Dear colleague,

The first argument below, which applies particle-hole symmetry to a field sweep through ν = −1/2 in graphene, is wrong. It would lead you to report a broken symmetry in a sample that has the symmetry. I set out the premises, then the wrong attempt, then its repair.

Premises and conventions

Let n be the electron density counted from neutrality, B the magnitude of the field and ν = nh/(eB), with e > 0. The zero Landau level has four flavours and spans −2 < ν < 2. I assume that they are split, so that for −1 < ν < 0 one is full, two are empty, and one, the active level, has filling f = ν + 1. Mixing with other flavours or Landau levels is excluded. The active electrons interact through the Coulomb pair potential and feel a random potential V whose distribution is unchanged by V → −V. Conductivities are linear, dc, bulk values at one temperature, averaged over V and isotropic.

Conductivities are in units of e²/h and resistivities in units of h/e². The field points along −z, so that a full level has σ_xy = +1 and σ_xx = 0. An isotropic tensor multiplies like the complex number

g = σ_xx + iσ_xy, with 1/g = ρ_xx + iρ_xy and ρ_yx = −ρ_xy.

These symbols refer to the active level unless I call them measured. I take the rest of the sheet to be inert, with the conductivity of the ν = −1 plateau, so the measured conductivity is g − i.

Attaching two flux quanta to each active electron defines the composite-fermion (CF) response through the addition rule ρ_xx = ρ_xx^CF, ρ_yx = ρ_yx^CF + 2, that is

1/g = 1/g_CF − 2i.   (1)

Its solution is g_CF = g/(1 + 2ig). Since 1 + 2ig = 2i(g − i/2), this can be written

(g − i/2)(g_CF + i/2) = 1/4.   (2)

The wrong attempt

Step 1. A level at filling 1 − f is a full level plus holes at filling f. The holes have the σ_xx of electrons at filling f and the opposite σ_xy. Hence g(1 − f) = i + g(f)*, the star denoting complex conjugation.

Step 2. This relation mentions nothing but the filling, so leave the gate, and with it n, fixed and go from f to 1 − f with the magnet. Half filling lies at B₀ = 2|n|h/e, and the fillings 1/2 ± δ, with 0 < δ < 1/2, lie at

B₊ = B₀/(1 − 2δ) and B₋ = B₀/(1 + 2δ).

Then g(B₋) = i + g(B₊)*.

Step 3. The values of g − i/2 at these two fields are complex conjugates, and by (2) so are those of g_CF + i/2. Call M the mean of σ_xy^CF at B₊ and B₋. The wrong answer is that, for every δ,

σ_xx(B₋) = σ_xx(B₊) and M = −1/2.   (wrong)

The symptom

A symmetry pairs states one to one, so the two systems must have equally many. A sheet of area A has N_φ = eBA/h orbitals in the active level. Because |n| = (1 − f)eB/h, a fixed gate fixes the number of holes in that level.

Take six holes and δ = 1/10. At B₊ they occupy 2/5 of 15 orbitals, which gives 5005 states. At B₋ they occupy 3/5 of 10 orbitals, which gives 210 states. No symmetry connects these two spaces. The energy scales disagree as well: the Coulomb energy varies as 1/ℓ_B, where ℓ_B = √(ħ/(eB)), and is larger at B₊ by a factor of 1.22.

The faulty line

It is Step 2. The conductivity is a function g(f, B), and Step 1 suppressed the second argument. The field defines the orbitals in which electrons and holes are exchanged, so it must be the same on both sides. The partner of six holes in 15 orbitals is nine holes in those 15 orbitals, again with 5005 states. The density changes, while B does not.

The mended derivation

Fix B and put the active level on a torus, with c_a† creating an electron in orbital a. Apply the antiunitary map that exchanges c_a and c_a†. It takes N electrons to N_φ − N. Since V is Hermitian, it acts on the disorder term as

Σ V_ab c_a† c_b → Σ V_ab* c_a c_b† = tr V − Σ V_ab c_a† c_b.

Reordering the transformed pair interaction returns that interaction, a constant and a one-body term. By translation invariance the one-body term is proportional to the particle number, and so is another constant at fixed N. Thus N electrons in V and N_φ − N electrons in −V have the same spectrum up to a shift.

The map includes complex conjugation, so the holes move as electrons would in the reversed field. Onsager's relation and isotropy then give them the same σ_xx and the opposite σ_xy, and the disorder average removes the sign of V. Adding the full level gives

σ_xx(1 − f, B) = σ_xx(f, B),
σ_xy(f, B) + σ_xy(1 − f, B) = 1.   (3)

For your sheet the partners are ν and −1 − ν at one field. Their densities add to −eB/h, and their measured Hall conductivities add to −1.

At f = 1/2 the system is its own partner, so σ_xy = 1/2. Write s for σ_xx there. Then g − i/2 = s and ρ_xx = s/(s² + 1/4). Provided ρ_xx is nonzero, s is finite and nonzero, and (2) gives

σ_xy^CF = −1/2, σ_xx^CF = 1/(4s).   (4)

The CF Hall conductivity is therefore −e²/(2h), whatever the value of s. The proviso is needed because at s = 0 rule (1) gives a vanishing CF resistivity, which has no inverse.

Inverting g = s + i/2 gives ρ_yx = (1/2)/(s² + 1/4) for the active level. The measured conductivity is s − i/2, so the measured Hall resistivity has the opposite sign:

measured ρ_xx = s/(s² + 1/4),
measured ρ_xy = −ρ_yx = (1/2)/(s² + 1/4).   (5)

As δ → 0 the fields B₊ and B₋ merge. The faulty argument therefore also yields (4) and (5), and a check at half filling alone cannot expose it.

The size of the error

Take a model of the active level with

g(f, B) = ℓ_B/(2Λ) + if,

where Λ is an assumed constant length of 100 nm. This model obeys (3). At half filling (4) gives σ_xx^CF = Λ/(2ℓ_B), the Drude value k_FΛ/2 for mean free path Λ and Fermi wave number k_F = 1/ℓ_B. All the results that follow are the model's.

Let s₀ be σ_xx at B₀. Along the field sweep, σ_xx takes the values s₊ = s₀√(1 − 2δ) at B₊ and s₋ = s₀√(1 + 2δ) at B₋. Their ratio is

s₋/s₊ = √[(1 + 2δ)/(1 − 2δ)],

where the attempt claimed 1. The electron Hall sum survives in this model, since σ_xy = f has no separate dependence on B. The CF Hall sum does not, because (2) mixes σ_xx into it:

σ_xy^CF(B₊) = −1/2 − δ/[4(s₊² + δ²)],
σ_xy^CF(B₋) = −1/2 + δ/[4(s₋² + δ²)].

Their mean is

M = −1/2 − (δ²s₀²/2)/[(s₀² + δ²)² − 4δ²s₀⁴].   (6)

Divide the numerator and denominator of the last term by δ². What remains depends on δ through δ² + s₀⁴/δ², which is least at δ = s₀. For s₀ < 1/2 the largest departure from −1/2 thus has magnitude 1/[8(1 − s₀²)]. It exceeds 1/8 however small s₀ is, so lengthening the mean free path does not remove it.

For numbers, put ν = −1/2 at B₀ = 10 T, which requires n = −1.21 × 10¹¹ cm⁻². Then ℓ_B = 8.11 nm and s₀ = 0.0406. By (5) the measured resistivities at that point are ρ_xx = 0.161 and ρ_xy = 1.987, in units of h/e².

With δ = 0.04, the attempt pairs B₊ = 10.87 T with B₋ = 9.26 T. The longitudinal conductivities that it declares equal are 0.0389 and 0.0422, the second larger by 8.3%. The CF Hall conductivities are -3.711 and 2.461, with mean M = -0.625. That misses −1/2 by 25% of its magnitude, in a model that obeys the symmetry by construction.

If you instead hold the field at B₊ and move the gate until ν = −1/2 − δ, you reach the true partner. There σ_xx is again 0.0389, σ_xy^CF is 2.711, and the mean CF Hall conductivity of the pair is −e²/(2h).

Equation (6) gives the mean M for the field sweep, plotted here against δ at B₀ = 10 T for three values of Λ, together with the mean for the true pair at one field, which is −1/2 at every δ. Each sweep curve dips to just below −1/2 − 1/8 at δ = s₀. A longer mean free path moves the dip toward half filling but hardly changes its depth.

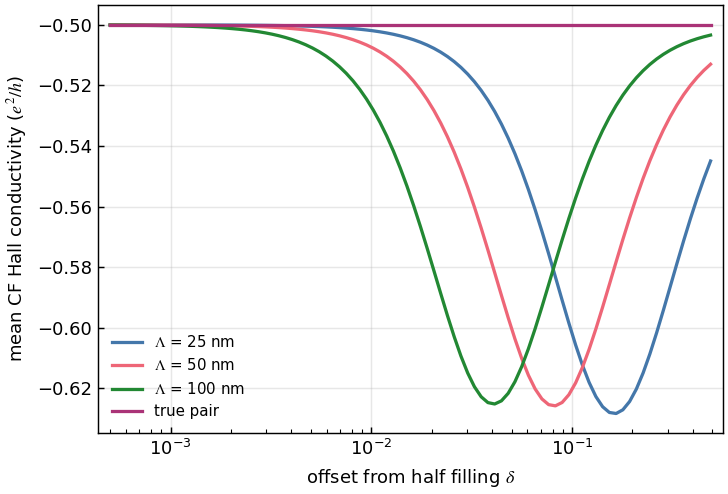

